# The Melosh rotation between canonical and light-front spin

## 1. Premises and conventions

I consider one free particle of mass $m>0$ and spin 1/2, with positive energy $E=\sqrt{m^2+\mathbf p^2}$. I set $\hbar=c=1$ until the numerical section, use the metric $(+,-,-,-)$, and take all transformations as active. The light-front axis is $\hat{\mathbf z}$, and I define

$$p^\pm=E\pm p_z,\qquad w=p_x+ip_y=p_\perp e^{i\varphi}.$$

The mass-shell condition then reads

$$p^+p^-=m^2+p_\perp^2. \tag{1}$$

Since $E>|p_z|$, both $p^+$ and $p^-$ are positive, and I may divide by them.

With the Pauli matrices $\boldsymbol\sigma$, I attach two Hermitian matrices to the four-momentum:

$$P=E+\boldsymbol\sigma\cdot\mathbf p=\begin{pmatrix}p^+&\bar w\\ w&p^-\end{pmatrix},\qquad \tilde P=E-\boldsymbol\sigma\cdot\mathbf p=\begin{pmatrix}p^-&-\bar w\\ -w&p^+\end{pmatrix}. \tag{2}$$

A bar means complex conjugation, and a scalar in a matrix equation stands for that multiple of the unit matrix. By (1), $\det P=m^2$ and $P\tilde P=m^2$, while $\operatorname{tr}P=2E$.

An element $A$ of $SL(2,\mathbb C)$ acts by $P\to APA^\dagger$. This map preserves Hermiticity and the determinant, and it is the two-to-one covering of the proper orthochronous Lorentz group. I write $Ap$ for the transformed momentum. In this convention $\exp(-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2)$ is a right-handed rotation by $\theta$ about the unit vector $\mathbf n$, and $\exp(\xi\,\mathbf n\cdot\boldsymbol\sigma/2)$ is a boost of rapidity $\xi$ along $\mathbf n$.

At rest $P=m$, so the condition that $A$ leave the rest momentum fixed is $AA^\dagger=1$. The little group is therefore $SU(2)$. My quantum-mechanical premise is that the states carry a unitary representation $U$ of the covering group of the Poincaré group, with Lorentz-invariant normalisation, and that the rest states transform as

$$U(R)\,|0,s\rangle=\sum_{s'}|0,s'\rangle\,R_{s's},\qquad R\in SU(2). \tag{3}$$

The first row and column belong to $s=+1/2$ along $\hat{\mathbf z}$. Under these premises the derivation holds for every momentum, with no expansion in speed or angle.

## 2. A spin basis is a choice of boost

I call $B(p)\in SL(2,\mathbb C)$ a standard boost if it takes the rest momentum to $p$:

$$m\,B(p)B(p)^\dagger=P. \tag{4}$$

Each such choice defines a spin basis for the moving particle, $|p,s\rangle_B=U(B(p))|0,s\rangle$. I describe a state $\sum_s\chi_s|p,s\rangle_B$ by the column $\chi$ of its two amplitudes.

Suppose that $B_1$ and $B_2$ both satisfy (4), and put $M=B_1^{-1}B_2$. Then

$$MM^\dagger=B_1^{-1}\,\frac Pm\,(B_1^\dagger)^{-1}=1,\qquad \det M=1,$$

so $M$ lies in $SU(2)$. Writing $U(B_2)=U(B_1)U(M)$ and using (3), I obtain the relation between the bases and between the amplitudes of one and the same state:

$$|p,s\rangle_2=\sum_{s'}|p,s'\rangle_1\,M_{s's},\qquad \chi_1=M\chi_2. \tag{5}$$

The same argument gives the action of a Lorentz transformation $A$. Both $AB(p)$ and $B(Ap)$ take the rest momentum to $Ap$, so they differ by an element of $SU(2)$, the Wigner rotation $W$:

$$W(A,p)=B(Ap)^{-1}A\,B(p),\qquad U(A)|p,s\rangle_B=\sum_{s'}|Ap,s'\rangle_B\,W_{s's}. \tag{6}$$

Thus $A$ moves the state to momentum $Ap$ and replaces $\chi$ by $W\chi$. The matrix $W$ depends on the choice of $B$.

## 3. The canonical boost

I define the canonical boost $B_c$ as the positive Hermitian solution of (4). It is the positive square root of $P/m$, which is unique because $P$ is positive definite. The Cayley–Hamilton theorem gives $P^2=2EP-m^2$, and therefore

$$(m+P)^2=m^2+2mP+2EP-m^2=2(E+m)P.$$

Also $\det(m+P)=m^2+m\operatorname{tr}P+\det P=2m(E+m)$. The adjugate of $m+P$ is $m+\tilde P$, so the normalised root and its inverse are

$$B_c=\frac{m+P}{\sqrt{2m(E+m)}},\qquad B_c^{-1}=\frac{m+\tilde P}{\sqrt{2m(E+m)}}. \tag{7}$$

With $E=m\cosh\xi$ and $|\mathbf p|=m\sinh\xi$, the half-angle formulas turn this into $B_c=\cosh(\xi/2)+\sinh(\xi/2)\,\hat{\mathbf p}\cdot\boldsymbol\sigma$. It is the pure boost along $\mathbf p$. Canonical spin is thus the spin in the rest frame reached by undoing that pure boost, and I call this frame the canonical rest frame.

These boosts do not form a group. A product of two Hermitian matrices is Hermitian precisely when they commute, whereas

$$[\boldsymbol\sigma\cdot\mathbf p,\boldsymbol\sigma\cdot\mathbf q]=2i\,\boldsymbol\sigma\cdot(\mathbf p\times\mathbf q).$$

For non-collinear momenta, $B_c(p)B_c(q)$ is therefore not a canonical boost.

## 4. The light-front boosts

I define the light-front boosts as the lower triangular matrices of unit determinant with positive diagonal:

$$L(a,b)=\begin{pmatrix}a&0\\ b&1/a\end{pmatrix},\qquad a>0,\quad b\in\mathbb C. \tag{8}$$

Multiplying two of them gives

$$L(a_1,b_1)\,L(a_2,b_2)=L\!\left(a_1a_2,\;b_1a_2+\frac{b_2}{a_1}\right). \tag{9}$$

The product has the form (8) again, the identity is $L(1,0)$, and (9) shows that the inverse of $L(a,b)$ is $L(1/a,-b)$. The light-front boosts are thus a subgroup with three real parameters.

The first column of $LPL^\dagger$ gives their action on momenta:

$$p'^+=a^2p^+,\qquad w'=w+ab\,p^+. \tag{10}$$

The remaining component $p'^-$ follows from (1). For $b=0$ and $a=e^{\eta/2}$, this is the boost of rapidity $\eta$ along $\hat{\mathbf z}$. For $a=1$, it shifts the transverse momentum at fixed $p^+$. The same law applied to a position four-vector multiplies $x^+=t+z$ by $a^2$, so the subgroup maps the light front $x^+=0$ onto itself.

To find the standard boost in this subgroup, I insert (8) into (4). The independent entries require

$$ma^2=p^+,\qquad mab=w,\qquad m\left(|b|^2+a^{-2}\right)=p^-.$$

The first two conditions fix $a=\sqrt{p^+/m}$ and $b=w/\sqrt{mp^+}$. The third then becomes $(p_\perp^2+m^2)/p^+=p^-$, which is (1). The solution exists and is unique:

$$B_f=\frac1{\sqrt{mp^+}}\begin{pmatrix}p^+&0\\ w&m\end{pmatrix}. \tag{11}$$

Light-front spin is the spin label of the basis built with $B_f$.

## 5. The rotation between the two bases

I define the Melosh rotation as $M(p)=B_c^{-1}B_f$. By (5), it converts light-front amplitudes into canonical ones: $\chi_c=M\chi_f$.

Leaving the normalisations aside for one step, I multiply the matrices in (7) and (11):

$$\begin{pmatrix}m+p^-&-\bar w\\ -w&m+p^+\end{pmatrix}\begin{pmatrix}p^+&0\\ w&m\end{pmatrix}=\begin{pmatrix}mp^++p^+p^--p_\perp^2&-m\bar w\\ mw&m(m+p^+)\end{pmatrix}.$$

By (1), the upper left entry is $m(m+p^+)$, so every entry contains a factor $m$. This factor combines with the two normalisations into

$$\frac{m}{\sqrt{2m(E+m)}\,\sqrt{mp^+}}=\frac1{\sqrt{2p^+(E+m)}}.$$

Using (1) once more, together with $p^++p^-=2E$, I find

$$(m+p^+)^2+p_\perp^2=p^+p^-+2mp^++(p^+)^2=2p^+(E+m). \tag{12}$$

For the off-diagonal entries I use $\hat{\mathbf z}\times\mathbf p_\perp=(-p_y,p_x,0)$, which gives

$$-i\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\mathbf p_\perp)=-i(p_x\sigma_y-p_y\sigma_x)=\begin{pmatrix}0&-\bar w\\ w&0\end{pmatrix}.$$

Collecting the pieces, I arrive at

$$\boxed{\,M(p)=B_c^{-1}B_f=\frac{m+p^+-i\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\mathbf p_\perp)}{\sqrt{(m+p^+)^2+p_\perp^2}}\,} \tag{13}$$

The opposite conversion, $\chi_f=M^\dagger\chi_c$, has $+i$ in the numerator. The sign is thus fixed by the direction of the conversion.

For $p_\perp=0$, (13) is the identity. For $p_\perp>0$, I introduce the unit vector $\mathbf n=\hat{\mathbf z}\times\mathbf p_\perp/p_\perp$ and compare (13) with $\cos(\theta/2)-i\sin(\theta/2)\,\mathbf n\cdot\boldsymbol\sigma$. The result is

$$M=e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}=\begin{pmatrix}\cos\frac\theta2&-e^{-i\varphi}\sin\frac\theta2\\ e^{i\varphi}\sin\frac\theta2&\cos\frac\theta2\end{pmatrix},\qquad \boxed{\,\tan\frac\theta2=\frac{p_\perp}{m+p^+}\,} \tag{14}$$

Because $m+p^+>0$, the angle lies in $0\le\theta<\pi$. With (12) I also have

$$\sin^2\frac\theta2=\frac{p_\perp^2}{2p^+(E+m)},\qquad \sin\theta=\frac{p_\perp(m+p^+)}{p^+(E+m)}. \tag{15}$$

The first column of (14) is the canonical spinor of the state with light-front spin up. Its spin points along

$$\mathbf e=\cos\theta\,\hat{\mathbf z}+\sin\theta\,\hat{\mathbf p}_\perp,\qquad M\sigma_zM^\dagger=\mathbf e\cdot\boldsymbol\sigma. \tag{16}$$

In the canonical rest frame, the light-front quantisation axis is therefore tilted by $\theta$ from $\hat{\mathbf z}$ toward the transverse momentum.

## 6. The geometry of the tilted axis

**A check with four-vectors.** I take the null vector $\omega=(1,0,0,-1)$, for which $\omega\cdot p=p^+$. Its matrix is $\Omega=1-\sigma_z$, and (8) gives $L\Omega L^\dagger=\Omega/a^2$. Light-front boosts therefore preserve its direction. Since $B_c^{-1}=MB_f^{-1}$, and $B_f^{-1}$ has $a^2=m/p^+$, its matrix in the canonical rest frame is

$$B_c^{-1}\Omega\,B_c^{-1}=\frac{p^+}{m}\,M\Omega M^\dagger=\frac{p^+}{m}\,(1-\mathbf e\cdot\boldsymbol\sigma).$$

The axis $\mathbf e$ is thus opposite to the spatial direction of $\omega$ in that frame.

I can obtain this direction without spinors. The four-vector formula for the pure boost that brings $p$ to rest gives $\omega'^0=p^+/m$ and

$$\boldsymbol\omega'=\boldsymbol\omega+\mathbf p\left[\frac{\mathbf p\cdot\boldsymbol\omega}{m(E+m)}-\frac{\omega^0}{m}\right]=-\hat{\mathbf z}-\mathbf p\,\frac{m+p^+}{m(E+m)}.$$

The transverse part of $\mathbf e=-\boldsymbol\omega'/\omega'^0$ is then $\mathbf p_\perp(m+p^+)/[p^+(E+m)]$. This agrees with (15) and (16) in both magnitude and sign.

**Relation to helicity.** Let $\alpha$, with $0<\alpha<\pi$, be the polar angle of a nonzero momentum. I put $\tau=|\mathbf p|/(E+m)=\tanh(\xi/2)$, so that $0<\tau<1$. Dividing the numerator and denominator in (14) by $E+m$ gives

$$\tan\frac\theta2=\frac{\tau\sin\alpha}{1+\tau\cos\alpha},\qquad\text{that is,}\qquad \frac\theta2=\arg\left(1+\tau e^{i\alpha}\right).$$

It follows that $(\alpha-\theta)/2$ is the argument of $e^{i\alpha/2}+\tau e^{-i\alpha/2}$. This number has real part $(1+\tau)\cos(\alpha/2)$ and imaginary part $(1-\tau)\sin(\alpha/2)$, both positive. Since $(1-\tau)/(1+\tau)=e^{-\xi}=m/(E+|\mathbf p|)$, I obtain

$$\tan\frac{\alpha-\theta}{2}=\frac{m}{E+|\mathbf p|}\,\tan\frac\alpha2. \tag{17}$$

Hence $0<\theta<\alpha$: the light-front axis lies between $\hat{\mathbf z}$ and the momentum. As $|\mathbf p|\to0$ at fixed mass, $\theta\to0$ and light-front spin becomes canonical spin. As $m\to0$ at fixed momentum, $\theta\to\alpha$ and the axis turns onto the momentum, so light-front spin becomes helicity.

Equation (17) places light-front spin between canonical spin, $\theta=0$, and helicity, $\theta=\alpha$, and I show this by plotting $\theta$ against $\alpha$ at four fixed values of $|\mathbf p|/m$. As this ratio grows, the curves approach the diagonal over a widening range of angles. Each still returns to zero at $\alpha=\pi$, where $p_\perp$ vanishes, so the helicity limit is reached most slowly for momenta nearly opposite to $\hat{\mathbf z}$.

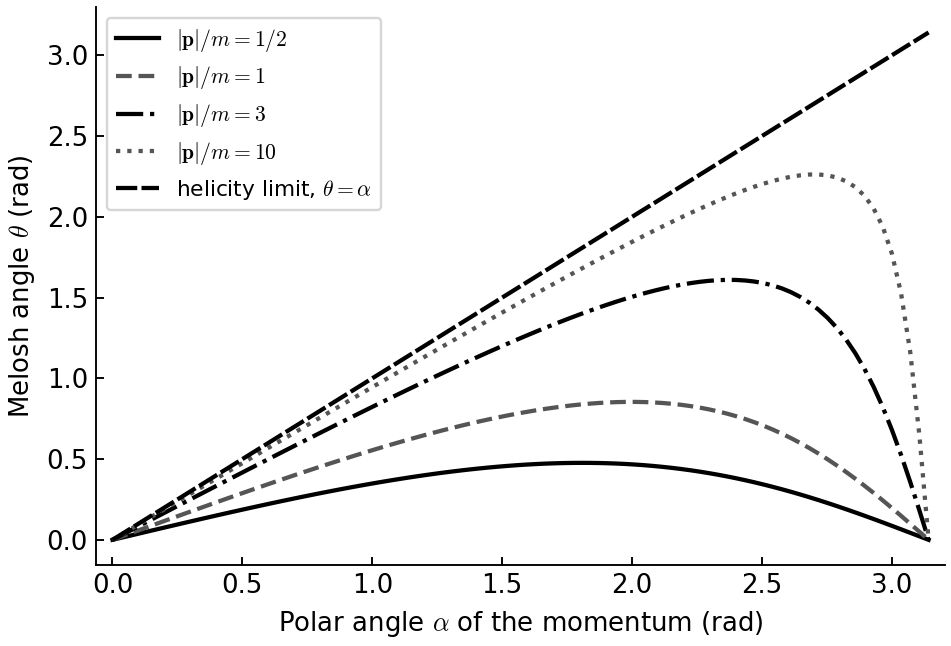

## 7. Wigner rotations in the two bases

Let $L$ be any light-front boost. In the light-front basis, (6) reads

$$W_f(L,p)=B_f(Lp)^{-1}\,L\,B_f(p).$$

All three factors belong to the subgroup (8), so $W_f$ has the form $L(a,b)$. By Section 2 it is also unitary. The first row of a unitary matrix has unit length, which forces $a=1$. The first column also has unit length, which then forces $b=0$. Therefore

$$\boxed{\,W_f(L,p)=1,\qquad U(L)|p,s\rangle_f=|Lp,s\rangle_f\,} \tag{18}$$

Light-front boosts change the momentum and leave the light-front amplitudes unchanged.

To pass to the canonical basis, I substitute $B_c=B_fM^\dagger$ into (6). For any $A$ this gives

$$W_c(A,p)=M(Ap)\,W_f(A,p)\,M(p)^\dagger. \tag{19}$$

For a light-front boost the middle factor drops out, so the canonical Wigner rotation is $M(Lp)M(p)^\dagger$.

I apply this to a boost of rapidity $\eta$ along $\hat{\mathbf z}$. By (10), $w$ is unchanged and $p^+$ becomes $e^\eta p^+$. Both Melosh rotations then have the axis $\mathbf n$, and $W_c$ is a rotation about $\mathbf n$ by $\delta=\theta'-\theta$, where $\tan(\theta'/2)=p_\perp/(m+e^\eta p^+)$. The subtraction formula for the tangent gives

$$\tan\frac\delta2=\frac{p_\perp p^+(1-e^\eta)}{(m+p^+)(m+e^\eta p^+)+p_\perp^2}.$$

By (1), the denominator equals $p^+[m+p^-+e^\eta(m+p^+)]$. Cancelling $p^+$ and dividing above and below by $2e^{\eta/2}$, I find

$$\tan\frac\delta2=-\frac{p_\perp\sinh(\eta/2)}{(E+m)\cosh(\eta/2)+p_z\sinh(\eta/2)}. \tag{20}$$

As $\eta\to+\infty$, $\theta'\to0$ and $W_c\to M(p)^\dagger$. The boosted canonical amplitudes then tend to $M^\dagger\chi_c=\chi_f$. The light-front amplitudes are thus the limit of the canonical amplitudes under an infinite boost along $+\hat{\mathbf z}$.

Next I take a rotation about the light-front axis, $R_z=e^{-i\gamma\sigma_z/2}$. Conjugation by $R_z$ replaces $w$ by $e^{i\gamma}w$ in both (7) and (11), so $R_zB(p)R_z^\dagger=B(R_zp)$ for either boost. By (6), $W=R_z$ in both bases, and a momentum-dependent amplitude $\chi(\varphi)$ becomes $R_z\chi(\varphi-\gamma)$. The generator is therefore the same in both:

$$J_z=-i\frac{\partial}{\partial\varphi}+\frac{\sigma_z}{2}. \tag{21}$$

## 8. The amplitudes inside the Dirac spinor

I use the chiral representation, with two-component parts $\psi_L$ and $\psi_R$. For a plane wave $e^{i(\mathbf p\cdot\mathbf x-Et)}$, the free Dirac equation is

$$P\psi_L=m\psi_R,\qquad \tilde P\psi_R=m\psi_L.$$

For any standard boost, (4) gives $P=mBB^\dagger$ and $\tilde P=m(B^\dagger)^{-1}B^{-1}$. Both equations are then solved by

$$\psi_R=\sqrt m\,B\chi,\qquad \psi_L=\sqrt m\,(B^\dagger)^{-1}\chi. \tag{22}$$

Because $M$ is unitary, $B_f=B_cM$ implies $(B_f^\dagger)^{-1}=(B_c^\dagger)^{-1}M$. The pairs $(B_f,\chi_f)$ and $(B_c,\chi_c)$ thus give the same Dirac spinor when $\chi_c=M\chi_f$, in agreement with (5).

From (11),

$$(B_f^\dagger)^{-1}=\frac1{\sqrt{mp^+}}\begin{pmatrix}m&-\bar w\\ 0&p^+\end{pmatrix}.$$

The first row of $B_f$ and the second row of this matrix each have a single nonzero entry, so

$$\psi_{R1}=\sqrt{p^+}\,\chi_{f1},\qquad \psi_{L2}=\sqrt{p^+}\,\chi_{f2}. \tag{23}$$

Up to the factor $\sqrt{p^+}$, the light-front amplitudes are two of the four Dirac components. The Dirac density is $j^0=\psi_R^\dagger\psi_R+\psi_L^\dagger\psi_L$, and the longitudinal current is $j^z=\psi_R^\dagger\sigma_z\psi_R-\psi_L^\dagger\sigma_z\psi_L$. In their sum the other two components cancel:

$$j^+=j^0+j^z=2\left(|\psi_{R1}|^2+|\psi_{L2}|^2\right). \tag{24}$$

## 9. A Bessel beam

I define an ideal Bessel beam as a superposition of plane waves with common $E$, $p_z$ and $p_\perp$. Their momenta lie on a cone of half-angle $\alpha$ about $\hat{\mathbf z}$, and I sum them with the measure $d\varphi/2\pi$. I give each wave canonical spin up and a phase with integer winding number $\ell$. The angle $\theta$ is the same around the cone, while the axis $\mathbf n$ turns with $\varphi$. From (14),

$$\chi_c=e^{i\ell\varphi}\begin{pmatrix}1\\0\end{pmatrix},\qquad \chi_f=M^\dagger\chi_c=\begin{pmatrix}e^{i\ell\varphi}\cos\frac\theta2\\ -e^{i(\ell+1)\varphi}\sin\frac\theta2\end{pmatrix}. \tag{25}$$

In the light-front basis the beam has a spin-down part of weight $\sin^2(\theta/2)$, with one more unit of winding. By (21), both parts have $J_z=\ell+1/2$. Averaged over the cone, the spin term of (21) is $1/2-\sin^2(\theta/2)$ and the orbital term is $\ell+\sin^2(\theta/2)$. The change of basis thus alters the division into spin and orbital parts and preserves their sum.

In cylindrical coordinates $(r,\beta,z)$, I use Bessel's integral for integer $n$:

$$\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{in\varphi}\,e^{ip_\perp r\cos(\varphi-\beta)}=i^ne^{in\beta}J_n(p_\perp r).$$

Since $p^+$ is constant on the cone, (23) carries over to the superposition. Inserting (25) and using (24), I obtain

$$j^+(r)=2p^+\left[\cos^2\frac\theta2\,J_\ell^2(p_\perp r)+\sin^2\frac\theta2\,J_{\ell+1}^2(p_\perp r)\right]. \tag{26}$$

For $\ell=-1$, the first term vanishes on the axis and the second does not. By (15),

$$j^+(0)=2p^+\sin^2\frac\theta2=\frac{p_\perp^2}{E+m}. \tag{27}$$

I check this directly in the canonical basis. For spin up, (7) and (22) give $\psi_R=(m+p^+,\,w)^T/\sqrt{2(E+m)}$ and $\psi_L=(m+p^-,\,-w)^T/\sqrt{2(E+m)}$. On the axis, averaging with $e^{-i\varphi}$ removes the first entries and replaces $w$ by $p_\perp$. Hence $j^0(0)=p_\perp^2/(E+m)$ and $j^z(0)=0$, which reproduces (27).

## 10. Numerical illustration

I take an electron beam of kinetic energy 300 keV and cone half-angle 30 mrad, with canonical spin up and $\ell=-1$. I quote masses and momenta as energies, that is, as $mc^2$ and $pc$.

| Quantity | Value in keV |
|---|---|
| $m$ | 511.00 |
| $E$ | 811.00 |
| $\lvert\mathbf p\rvert=\sqrt{E^2-m^2}$ | 629.76 |
| $p_\perp=\lvert\mathbf p\rvert\sin\alpha$ | 18.89 |
| $p_z=\lvert\mathbf p\rvert\cos\alpha$ | 629.48 |
| $p^+=E+p_z$ | 1440.48 |

Equation (14) gives $\tan(\theta/2)$ = 0.00968, so the Melosh angle is $\theta$ = **19.36 mrad**. For each plane wave, the light-front axis is tilted outward from the beam axis by the fraction 0.645 of the cone angle. By (17), it falls short of the momentum direction by 10.64 mrad.

The light-front spin-down weight is $\sin^2(\theta/2)$ = 9.37 × 10⁻⁵. This is also the angular momentum per electron, in units of $\hbar$, that the change of basis moves from the spin term to the orbital term. The first maximum of $J_1^2$ lies at the argument 1.84, which corresponds to the radius $r_1$ = 0.0192 nm. From (26), the ratio $j^+(0)/j^+(r_1)$ is 2.77 × 10⁻⁴.

Finally, I boost this beam along $\hat{\mathbf z}$ until $p_z=0$. By (1), the boosted $p^+$ is then $\sqrt{m^2+p_\perp^2}$ = 511.35 keV, which requires the rapidity $\eta$ = −1.036. The Melosh angle becomes $\theta'$ = 36.95 mrad. The canonical spin of each plane wave therefore undergoes a Wigner rotation about its own axis $\mathbf n$ by $\delta=\theta'-\theta$ = 17.59 mrad, in agreement with (20). The canonical spin-down weight rises from zero to $\sin^2(\delta/2)$ = 7.74 × 10⁻⁵. By (18), the light-front amplitudes (25) are unchanged, and their spin-down weight remains 9.37 × 10⁻⁵.